## Appendix A. Run length of the residual chart for a shifted AR(1) process

### A.1 Process and chart

Let $X_t$ be the SiO$_2$ polishing rate measured on wafer $t$, where $t=1$ is the first wafer after a pad change. The model takes the pad change to add a constant $D$ to the mean rate $\mu$:

$$
X_t=\mu+D\,H_t+Y_t,\qquad Y_t=fY_{t-1}+a_t. \tag{A1}
$$

Here $H_t=0$ for $t\le 0$ and $H_t=1$ for $t\ge 1$. The innovations $a_t$ are independent normal variables with mean zero and standard deviation $\sigma_a$, and $|f|<1$. The first-order autoregressive, or AR(1), fluctuation $Y_t$ is stationary and continues undisturbed through the pad change. Its variance obeys $\sigma_X^2=f^2\sigma_X^2+\sigma_a^2$, so that $\sigma_X=\sigma_a/\sqrt{1-f^2}$.

The chart plots the one-step prediction residual

$$
e_t=(X_t-\mu)-f\,(X_{t-1}-\mu) \tag{A2}
$$

and gives an alarm when $|e_t|>L\sigma_a$, with $L>0$. The parameters $\mu$, $f$ and $\sigma_a$ are known and are held at their values from before the pad change. Every wafer is measured, and the recipe is not adjusted before the alarm. The run length $N$ is the first index $t\ge1$ with an alarm, so an alarm on the first wafer counts as $N=1$. Its mean is the average run length, ARL.

### A.2 Residuals after the step

Substituting (A1) into (A2) gives $e_t=a_t+D(H_t-fH_{t-1})$, that is,

$$
e_1=a_1+D,\qquad e_t=a_t+(1-f)D\quad(t\ge2). \tag{A3}
$$

The first residual carries the whole step, because its prediction is made from an unshifted wafer. Each later prediction is made from a shifted wafer and absorbs $fD$. Each residual contains one innovation, so the residuals are independent, and conditioning on the absence of alarms before $t=1$ leaves the distribution of $N$ unchanged.

Let $\Phi$ and $\varphi$ be the standard normal distribution function and density. A residual with mean $u\sigma_a$ gives an alarm with probability

$$
p(u)=\Phi(u-L)+\Phi(-u-L). \tag{A4}
$$

This function is even. It rises strictly with $|u|$, since $p'(u)=\varphi(L-u)-\varphi(L+u)>0$ for $u>0$. With $\delta=D/\sigma_a$, define

$$
p_0=p(0),\qquad p_1=p(\delta),\qquad p_2=p\big((1-f)\delta\big),\qquad q_i=1-p_i .
$$

### A.3 The two-state chain

By (A3), a chart that has not yet alarmed is in one of two states. In state 1 the next wafer is the first after the pad change; in state 2 it is a later one. An alarm ends the run. Without an alarm, state 1 passes to state 2 and state 2 returns to itself. With rows labelling the present state and columns the next, the transition matrix among these transient states and its fundamental matrix are

$$
Q=\begin{pmatrix}0&q_1\\0&q_2\end{pmatrix},\qquad
M=\sum_{n=0}^{\infty}Q^n=(I-Q)^{-1}=\begin{pmatrix}1&q_1/p_2\\0&1/p_2\end{pmatrix}. \tag{A5}
$$

The series converges because the eigenvalues of $Q$ are $0$ and $q_2<1$.

The survival probability $S_n=\Pr(N>n)$ is the sum of the first row of $Q^n$. Thus $S_0=1$ and $S_n=q_1q_2^{\,n-1}$ for $n\ge1$. The differences $S_{n-1}-S_n$ give the distribution

$$
\Pr(N=1)=p_1,\qquad \Pr(N=n)=q_1q_2^{\,n-2}p_2\quad(n\ge2). \tag{A6}
$$

The mean of a positive integer variable is $\sum_{n\ge0}S_n$, which here is the sum of the first row of $M$:

$$
\boxed{\;\mathrm{ARL}=1+\frac{1-p_1}{p_2}\;} \tag{A7}
$$

One wafer is spent in state 1. With probability $1-p_1$ the chart misses the step there, and it then needs on average $1/p_2$ further wafers, the sum of the second row of $M$.

The second moment is $\sum_{n\ge0}(2n+1)S_n$. This is the sum of the first row of $(I+Q)M^2$ and equals $1+q_1(2+p_2)/p_2^2$. Subtracting the square of (A7) gives the variance

$$
\sigma_N^2=\frac{q_1\,(1+p_1-p_2)}{p_2^2}. \tag{A8}
$$

No smaller chain reproduces (A6) when $D\ne0$ and $f\ne0$. A chain with one transient state has the same alarm probability at every step, which would require $p_1=p_2$. By the monotonicity of $p$, this means $|\delta|=|1-f|\,|\delta|$, and for $|f|<1$ that holds if and only if $D=0$ or $f=0$. In those two cases (A7) reduces to the geometric means $1/p_0$ and $1/p_1$, respectively.

For $0<f<1$ and $D\ne0$ one has $p_1>p_2$, and the identities

$$
\mathrm{ARL}-\frac1{p_1}=q_1\left(\frac1{p_2}-\frac1{p_1}\right),\qquad
\frac1{p_2}-\mathrm{ARL}=\frac{p_1-p_2}{p_2}
$$

place the ARL strictly between $1/p_1$ and $1/p_2$.

### A.4 Comparison with the general statement

For independent residuals with alarm probability $p_t$ on wafer $t$, whatever their distribution,

$$
\mathrm{ARL}=\sum_{n=0}^{\infty}S_n,\qquad S_n=\prod_{t=1}^{n}(1-p_t). \tag{A9}
$$

Take a stationary autoregression of order $r$, $Y_t=\sum_{j=1}^r f_jY_{t-j}+a_t$, with known coefficients and independent, identically distributed innovations of mean zero. The substitution that led to (A3) now gives the residual mean

$$
m_t=D\Big(1-\sum_{j=1}^{\min(t-1,\,r)}f_j\Big),
$$

which is constant from $t=r+1$ onward. Provided $p_{r+1}>0$, the terms of (A9) from $n=r$ onward form a convergent geometric series, and

$$
\mathrm{ARL}=\sum_{n=0}^{r-1}S_n+\frac{S_r}{p_{r+1}}. \tag{A10}
$$

Setting $r=1$ recovers (A7). The two-state chain is therefore the general result for an AR(1) process, with no truncation. Equation (A7) also holds for non-normal innovations that are independent and identically distributed, if $p_1$ and $p_2>0$ are computed from their distribution in place of (A4).

### A.5 Numbers for a model polishing process

Take $f$ = 0.9 and $L$ = 3, with an assumed mean rate $\mu$ = 5 nm/s and an assumed innovation standard deviation $\sigma_a$ = 0.05 nm/s. The results below belong to this model process. Its rate has standard deviation $\sigma_X$ = 0.115 nm/s. Equations (A4), (A7) and (A8) give the following values, with run lengths in wafers.

| $\delta$ | $D$ (nm/s) | $p_1$ | $p_2$ | ARL | $\sigma_N$ |
|---|---|---|---|---|---|
| 0 | 0 | 0.00270 | 0.00270 | 370.4 | 369.9 |
| 1 | 0.05 | 0.02278 | 0.00283 | 345.9 | 352.4 |
| 2 | 0.10 | 0.15866 | 0.00324 | 260.5 | 304.1 |
| 3 | 0.15 | 0.50000 | 0.00395 | 127.6 | 218.9 |
| 4 | 0.20 | 0.84134 | 0.00500 | 32.7 | 108.0 |
| 5 | 0.25 | 0.97725 | 0.00644 | 4.5 | 32.9 |

Consider a pad change with $D$ = 0.2 nm/s, which is 4.0% of the mean rate and corresponds to $\delta=4$. The residual mean is $D$ on the first wafer and 0.020 nm/s afterwards. The closed form (A7) gives ARL = 32.743, and the general series (A9), summed up to $n$ = 5000, gives 32.743. The bounds of Section A.3 are $1/p_1$ = 1.19 and $1/p_2$ = 200.

The chart alarms on the first wafer in 84.1% of runs. The remaining 15.9% need on average 200 further wafers, against an in-control ARL of 370. These runs supply a fraction $1-p_1/\mathrm{ARL}$ = 0.974 of the mean and make $\sigma_N$ more than three times the ARL. The probability that the step is still undetected after 100 wafers is 0.0966.

To isolate the effect of the correlation, compare with an uncorrelated process that has the same $\sigma_X$ and is charted with limits $\mu\pm L\sigma_X$. Both charts have the in-control ARL $1/p_0$. For a step $D=s\,\sigma_X$, the uncorrelated process has ARL $=1/p(s)$, while the correlated one follows (A7) with $\delta=s/\sqrt{1-f^2}$.

At $s=1$ the residual chart is the slower, with an ARL of 223 against 43.9 wafers: it misses the first wafer with probability 0.760 and then sees a residual mean of 0.229 $\sigma_a$. The two ARLs are equal at $s$ = 2.16. At $s=3$ the residual chart is the faster, with 1.005 against 2.000 wafers.

How large must a step be for the residual chart to detect it sooner than the chart of the uncorrelated process? The plot shows both ARLs against $s=D/\sigma_X$, with $L$ = 3 for both charts and $f$ = 0.9 for the correlated process. From the common in-control value of 370 wafers the residual chart's ARL at first falls more slowly, then drops steeply as an alarm on the first wafer becomes likely, and is the shorter of the two beyond $s$ = 2.16.

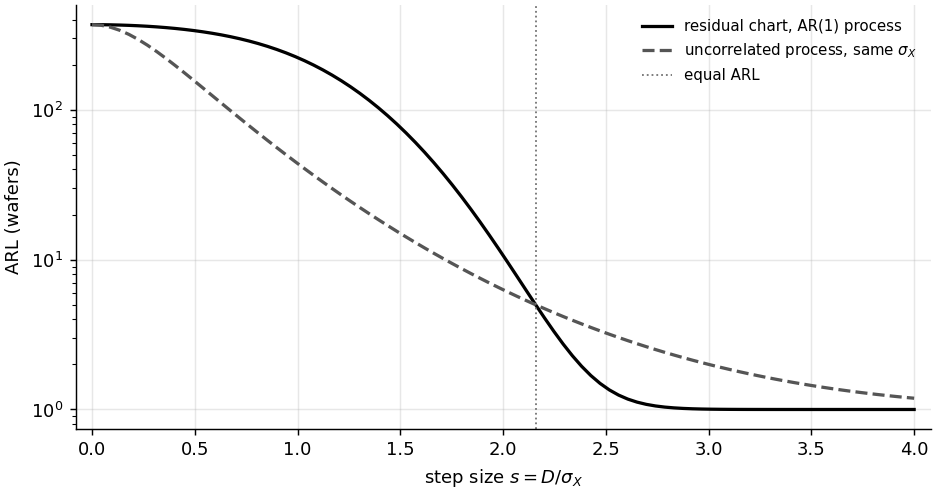

